# Locating a mark edge when the signal level is unknown

The shot-noise bound on the rms error of an unbiased estimate of a low-contrast edge position is

$$\sigma_0=\frac{1}{C}\sqrt{\frac{2\sqrt{\pi}\,s}{n_0}},\tag{1}$$

where $n_0$ is the number of detected electrons per unit length, $C$ the relative signal step and $s$ the standard deviation of the Gaussian blur. It treats $n_0$ as known. I let $n_0$ be a second unknown, to be found from the same counts as the edge, and work out how far the bound rises for a model of an etched silicon trench mark.

## The model and the bound

The beam moves at constant speed across a window $-L/2\le x\le L/2$. I take the primary electrons to arrive as a Poisson process. Each gives at most one count, independently of the others, with a probability that depends on the beam position. By the thinning theorem the beam positions $x_i$ at which counts occur form a Poisson process too. I write its mean density as

$$\lambda(x)=n_0\,[1+C\,h(x-x_0)],\qquad h(x)=\tfrac12\,\mathrm{erf}\!\left(\frac{x}{\sqrt2\,s}\right).\tag{2}$$

The edge lies at $x_0$. The level $n_0$ is the mean of the two plateaus and $Cn_0$ is their difference, with $0<C<2$. The slope $g=h'$ is the normalised Gaussian of standard deviation $s$. I evaluate all bounds at $x_0=0$, with the edge in the middle of the window, so that $h$ is odd and $g$ is even about the window centre.

With the abbreviations $a=L/(2s)$ and $\ell=2\sqrt{\pi}\,s$, the integrals over the window are

$$\int h\,dx=0,\qquad \int g\,dx=\mathrm{erf}(a/\sqrt2),\qquad \int g^2\,dx=\frac{\mathrm{erf}(a)}{\ell}.\tag{3}$$

Up to a term free of the parameters, the log-likelihood is $\sum_i\ln\lambda(x_i)-\int\lambda\,dx$. Its derivative with respect to a parameter $\theta_j$ is the score $S_j$. Campbell's theorem says that a sum $\sum_i f(x_i)$ has mean $\int f\lambda\,dx$, and that two such sums have covariance $\int f_1f_2\lambda\,dx$. The scores therefore have zero mean, and their covariances form the Fisher matrix

$$J_{jk}=\int\frac{\partial_j\lambda\;\partial_k\lambda}{\lambda}\,dx.\tag{4}$$

I consider estimators $\hat x$ of finite variance whose mean can be differentiated under the expectation sign. For these,

$$\mathrm{Cov}(\hat x,S_j)=\frac{\partial\langle\hat x\rangle}{\partial\theta_j}.\tag{5}$$

An unbiased estimator has $\mathrm{Cov}(\hat x,S_x)=1$, where the index $x$ stands for $x_0$. The Cauchy–Schwarz inequality then gives the Cramér–Rao bound $\mathrm{Var}\,\hat x\ge1/J_{xx}$. Since $\partial\lambda/\partial x_0=-n_0Cg$,

$$J_{xx}=n_0C^2\int\frac{g^2\,dx}{1+Ch}=n_0C^2\int\frac{g^2\,dx}{1-C^2h^2}.$$

In the second form I have averaged the integrand over $x$ and $-x$. From $|h|<1/2$ it follows that

$$\frac{n_0C^2\,\mathrm{erf}(a)}{\ell}\le J_{xx}\le\frac{n_0C^2\,\mathrm{erf}(a)}{\ell\,(1-C^2/4)}.\tag{6}$$

For $C\ll1$ and $a\gg1$ both sides tend to $n_0C^2/\ell$, whose inverse square root is (1).

## Where the known level enters

I have used (5) for one parameter. That requires the estimator to follow a displacement of the edge at one fixed $n_0$, and it leaves the response to a change of $n_0$ unconstrained.

The consequence shows in the estimator that reaches the bound. Equality in the Cauchy–Schwarz inequality requires $\hat x=S_x/J_{xx}$, which for $C\ll1$ and $a\gg1$ becomes

$$\hat x_K=-\frac{\ell}{n_0C}\left[\sum_i g(x_i)-n_0\right].\tag{7}$$

The subtracted $n_0$ has to be supplied from outside the scan. Suppose that the true level is $n_0(1+\varepsilon)$ while I keep $n_0$ in (7). With the edge at zero the sum has mean $n_0(1+\varepsilon)$, so

$$\langle\hat x_K\rangle=-\frac{\ell\,\varepsilon}{C}.\tag{8}$$

A higher level and a rising edge shifted to the left both put extra counts under the weight $g$, and (7) reads the first as the second. The factor $1/C$ makes this bias grow as the contrast falls.

## Dropping the assumption

I now take $\nu=\ln n_0$ as a second parameter and require the estimator to be unbiased whatever its value. Equation (5) adds the condition $\mathrm{Cov}(\hat x,S_\nu)=0$. For any constant $b$ I then have $\mathrm{Cov}(\hat x,S_x-bS_\nu)=1$, and so

$$\mathrm{Var}\,\hat x\ge\frac{1}{J_{xx}-2bJ_{x\nu}+b^2J_{\nu\nu}}.$$

The denominator is smallest at $b=J_{x\nu}/J_{\nu\nu}$, which gives the strongest of these inequalities:

$$\mathrm{Var}\,\hat x\ge\frac{1}{J_{\rm eff}},\qquad J_{\rm eff}=J_{xx}-\frac{J_{x\nu}^2}{J_{\nu\nu}}.\tag{9}$$

Because $\partial\lambda/\partial\nu=\lambda$, the denominator of (4) cancels in both new elements, and they follow from (3) without an expansion in $C$:

$$J_{\nu\nu}=n_0L\equiv N,\qquad J_{x\nu}=-n_0C\,\mathrm{erf}(a/\sqrt2).\tag{10}$$

Here $N$ is the mean total count. The term subtracted in (9) is of order $C^2$, as is $J_{xx}$, so the relative correction survives at vanishing contrast. For $C\ll1$ I take $J_{xx}$ from the left side of (6) and obtain $J_{\rm eff}=n_0C^2Q$, with the rms bound

$$\sigma_1=\frac{1}{C\sqrt{n_0Q}},\qquad Q=\frac{\mathrm{erf}(a)}{\ell}-\frac{\mathrm{erf}^2(a/\sqrt2)}{L}.\tag{11}$$

For $a\gg1$ the error functions approach one with Gaussian tails, while the second term of $Q$ falls as $1/L$. Setting the error functions to one gives the long-window form

$$\sigma_1=\frac{\sigma_0}{\sqrt{1-\ell/L}}=\sigma_0\left[1+\sqrt{\pi}\,\frac{s}{L}+\frac{3\pi}{2}\frac{s^2}{L^2}+\dots\right].\tag{12}$$

**The first correction is a relative increase of $\sqrt{\pi}\,s/L$ in the rms bound.** It contains neither $n_0$ nor $C$, so a higher dose lowers $\sigma_0$ and $\sigma_1$ by the same factor.

I can also write (12) as a sum of variances:

$$\sigma_1^2=\sigma_0^2+\left(\frac{\ell}{C}\right)^2\frac{1}{n_0(L-\ell)}.\tag{13}$$

The added term equals the square of the bias (8) for a level error of magnitude

$$\varepsilon_*=\frac{1}{\sqrt{n_0(L-\ell)}}.\tag{14}$$

This is the relative shot noise of the counts collected over a length $L-\ell$. If a supplied level is wrong by more than $\varepsilon_*$, the squared bias it causes exceeds the variance added by fitting the level.

A separate calibration connects the two cases. An independent Poisson count whose mean $M$ is proportional to $n_0$, and does not depend on $x_0$, adds $M$ to $J_{\nu\nu}$ and leaves the other elements unchanged. In (12) it replaces $\ell/L$ by $\ell/[L(1+M/N)]$. The assumption of a known level is the limit $M\to\infty$.

## Reaching the corrected bound

To remove the sensitivity to the level, I subtract from $g$ its mean over the window:

$$w(x)=g(x)-\frac{\mathrm{erf}(a/\sqrt2)}{L}.$$

This weight is even, and (3) gives $\int w\,dx=0$ and $\int wg\,dx=\int w^2\,dx=Q$. The last equality shows that $Q>0$ for every window, so (11) has no pole at $L=\ell$. That pole of (12) lies outside the premise $a\gg1$.

With the weight and the prefactor fixed at nominal parameter values, I define

$$\hat x_U=-\frac{1}{n_0CQ}\sum_i w(x_i).\tag{15}$$

Campbell's theorem gives three properties.

- With the edge at zero its mean vanishes for any true level, contrast and blur, since $w$ is orthogonal to a constant and to every odd function.
- At the nominal values its mean changes with $x_0$ at the rate $\int wg\,dx/Q=1$.
- At the nominal values its variance is $\int w^2\lambda\,dx/(n_0CQ)^2=\sigma_1^2$, since the odd part of $\lambda$ drops out.

Thus (15) is locally unbiased: at the nominal point it meets the conditions (5) for all four parameters $x_0$, $n_0$, $C$ and $s$. The Cramér–Rao bound $\sigma_4$ with all four unknown can therefore be no larger than $\sigma_1$. It can be no smaller than $J_{\rm eff}^{-1/2}$, because further conditions cannot lower the least attainable variance. The right side of (6) gives $J_{\rm eff}\le n_0C^2Q(1+\delta)$, and hence

$$\frac{\sigma_1}{\sqrt{1+\delta}}\le\sigma_4\le\sigma_1,\qquad \delta=\frac{C^2}{4-C^2}\,\frac{\mathrm{erf}(a)}{\ell Q}.\tag{16}$$

For a centred edge, then, the finite contrast and the ignorance of $C$ and $s$ together move the bound away from (11) by a relative amount of order $C^2$ at most.

## Size for a silicon trench mark

I model one wall of an etched silicon trench, scanned at 100 keV, by the profile (2). The beam energy and the trench geometry enter through the contrast, the blur and the probability $\eta$ that a primary electron gives a count, averaged over the two plateaus. All of the following values are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Beam current $I$ | 2 nA |
| Total time $t$ in the window | 10 ms |
| Count probability $\eta$ | 0.02 |
| Contrast $C$ | 0.1 |
| Blur $s$ | 25 nm |
| Window $L$ | 400 nm |

With $e$ the elementary charge, the mean count is $N=\eta It/e$ = 2.50 × 10⁶. This makes $n_0$ = 6240 per nm, and the blur gives $\ell$ = 88.6 nm.

The known-level bound (1) is $\sigma_0$ = 1.19 nm. With the level unknown, (11) gives $\sigma_1$ = 1.35 nm, an increase of 13.3 %. The first-order term of (12) accounts for 11.1 percentage points of that increase.

By (16), the finite contrast and the unknown $C$ and $s$ can lower this bound by at most 0.16 %. The level correction is more than fifty times as large. As a check I integrate (4) numerically without expanding in $C$ and invert the matrix. I find 1.3501 nm with $x_0$ and $n_0$ unknown and 1.3506 nm with all four unknown, against 1.3506 nm from (11).

The relative increase depends on the window through $L/s$. The table lists $\sigma_1/\sigma_0-1$ in percent.

| $L/s$ | First order, $\sqrt{\pi}\,s/L$ | Square-root form of (12) | Equation (11) |
|---|---|---|---|
| 4 | 44.3 | 196 | 131 |
| 8 | 22.2 | 34.0 | 34.0 |
| 16 | 11.1 | 13.3 | 13.3 |
| 32 | 5.54 | 6.05 | 6.05 |
| 64 | 2.77 | 2.89 | 2.89 |

At $L=8s$ the last two columns agree to better than one part in a thousand. At $L=4s$ the long-window form overstates the increase.

For the model mark, (14) gives $\varepsilon_*$ = 0.0717 %. If I used (7) with a relative level error of $\varepsilon$ = 0.01, the bias would have a magnitude of 8.86 nm, which is 7.4 times $\sigma_0$. To bring the relative increase of the bound down to 0.01 by a separate calibration, I would need 10.2 times as many counts as the scan itself contains.

## The two walls of the trench

I now take the two walls as mirror images, a falling edge at $x_1$ and a rising edge at $x_2$. Each is centred in its own window of length $L$. The windows do not overlap, and each contains the signal of one wall.

Suppose first that both windows share one unknown level. The elements of the Fisher matrix are $J_{11}=J_{22}=J_{xx}$, $J_{12}=0$, $J_{2\nu}=-J_{1\nu}=J_{x\nu}$ and $J_{\nu\nu}=2N$. The trench centre $x_c=(x_1+x_2)/2$ has the score $S_1+S_2$, and the width $W=x_2-x_1$ has the score $(S_2-S_1)/2$.

The score of the centre is uncorrelated with those of the width and the level. The score of the width has variance $J_{xx}/2$ and covariance $J_{x\nu}$ with $S_\nu$. Applying (9) to each,

$$\mathrm{Var}\,\hat x_c\ge\frac{1}{2J_{xx}},\qquad \mathrm{Var}\,\hat W\ge\frac{2}{J_{\rm eff}}.\tag{17}$$

A common level error moves the two apparent walls in opposite directions, so it cancels in the centre and adds in the width. For the model mark the bound on the centre stays at $\sigma_0/\sqrt2$ = 0.843 nm, while that on the width rises from 1.69 nm to 1.91 nm.

If each window has its own unknown level, the walls are two independent copies of the single-edge problem. The centre then takes the full correction, and its bound is $\sigma_1/\sqrt2$ = 0.955 nm.

## The window at a fixed number of electrons

For a single wall at fixed current and scan time, $N$ is fixed and $n_0=N/L$. Equation (1) becomes $\sigma_0^2=\ell L/(NC^2)$, which falls steadily as the window narrows. Equation (12) becomes

$$\sigma_1^2=\frac{\ell}{NC^2}\,\frac{L^2}{L-\ell}.$$

The derivative of the last factor is $L(L-2\ell)/(L-\ell)^2$, so there is a minimum at

$$L_{\rm opt}=2\ell=4\sqrt{\pi}\,s,\qquad \sigma_{\min}=\frac{4\sqrt{\pi}\,s}{C\sqrt N}.\tag{18}$$

Minimising (11) numerically, with the error functions kept, gives $L/s$ = 7.04, within one percent of $4\sqrt{\pi}$. For the model mark, (18) gives a window of 177 nm and a bound of 1.12 nm. At that window the two terms of (13) are equal, and the unknown level raises the rms bound by a factor $\sqrt2$ over (1).

The rms bound on the edge position is plotted against the window length for the model mark, with $N$ = 2.50 × 10⁶, $C$ = 0.1 and $s$ = 25 nm held fixed. As the window narrows, the known-level bound (1) keeps falling, while the unknown-level bound (11) passes through a shallow minimum near $2\ell$ and rises again. The long-window form (12) follows (11) closely down to about that minimum and overstates the bound in shorter windows.

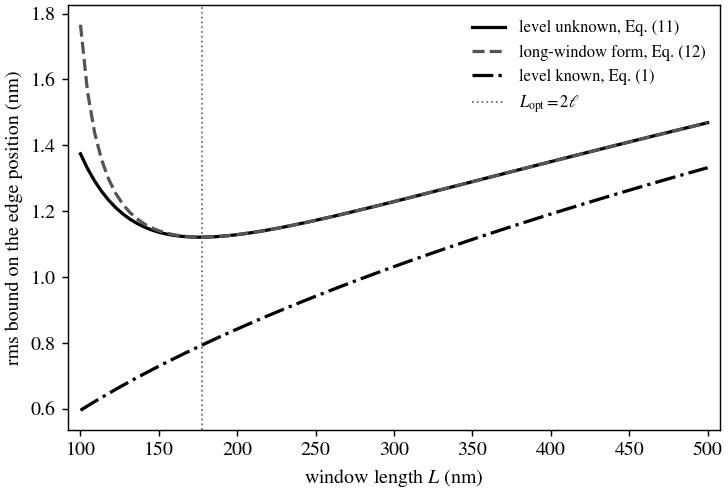

